A 45-DEGREE STEP ON A (001) METAL SURFACE: LINE FREE ENERGY AND STIFFNESS

Problem. A model (001) metal surface has a square lattice of surface atoms with assumed spacing a = 0.3 nm. Each step-edge segment of length a costs an assumed energy ε = 0.1 eV. A kink adds one segment to a close-packed step, so ε is also the kink energy. The step runs at θ = 45° to the close-packed row, at T = 350 K. Find

(a) its free energy per length, β;
(b) its stiffness, B = β + d²β/dθ²;
(c) the free-energy cost of bending it into a shallow chevron with fixed ends a distance ℓ = 30 nm apart, its halves tilted by +φ and −φ, with φ = 0.05 rad.

Solution

Comment 1: which paths count. Write c = cos θ, s = sin θ, m = tan θ, with 0 < θ < π/2. A step of length L needs at least Lc/a segments along one row direction and Ls/a along the other. Any detour adds at least two segments and a Boltzmann factor of at most exp(−2ε/kT), which vanishes as T → 0 at fixed θ. The low-temperature model therefore keeps the shortest paths. They all have the same energy, Lε(c + s)/a.

Comment 2: where the entropy comes from. The segments can be ordered in [L(c + s)/a]! / {[Lc/a]! [Ls/a]!} ways. For L ≫ a, Stirling's formula gives the logarithm of this number as Lg/a, where

g = (c + s) ln(c + s) − c ln c − s ln s.

The terms in ln(L/a) cancel at order L. Hence

β = [ε(c + s) − kT g]/a.

Comment 3: why ε leaves the stiffness. Since (c + s)″ = −(c + s), the energy term cancels in β + β″. For the entropy,

g′ = (c − s) ln(c + s) + s ln c − c ln s.

Differentiating again and adding g removes every logarithm:

g + g″ = (c − s)²/(c + s) − s²/c − c²/s = −1/[sc(c + s)].

With c = 1/√(1 + m²) and s = m/√(1 + m²),

B = (kT/a)(1 + m²)^(3/2)/(m + m²).

The kink energy remains in β but is absent from B.

Comment 4: why β is added to β″. Tilting a step by φ at fixed projected length ℓ stretches it to ℓ/cos φ. Its free energy becomes

ℓβ(θ + φ)/cos φ = ℓ[β + β′φ + (β + β″)φ²/2 + …].

The stretching supplies β; the change of orientation supplies β″. In the chevron the linear terms of the two halves cancel, leaving, to second order in φ,

ΔF = ℓBφ²/2.

Numbers. Here m = 1, g = √2 ln 2 and kT = 30.2 meV.

(a) β = √2(ε − kT ln 2)/a = 373 meV/nm.

(b) B = √2 kT/a = 142 meV/nm.

(c) ΔF = (30 nm)(142 meV/nm)(0.05)²/2 = 5.33 meV.

These values belong to the model with the assumed a and ε. Changing ε at fixed a and T changes answer (a) and leaves (b) and (c) unchanged.

The free energy per length β is greatest at θ = 45°, where the stiffness B is smallest; towards either close-packed row B rises steeply, while β falls only slightly. Both are plotted against the step angle θ, with T = 350 K, a = 0.3 nm and ε = 0.1 eV held fixed.

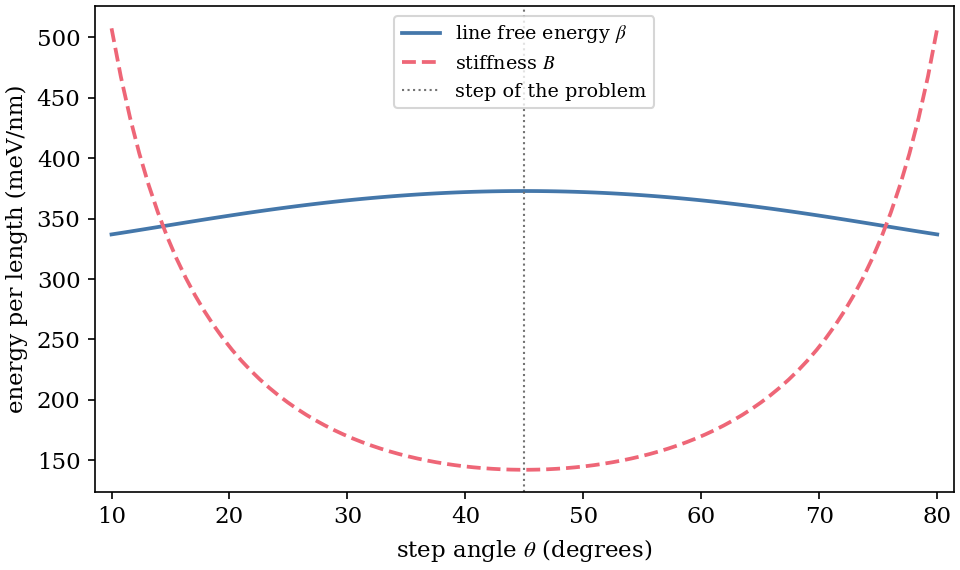

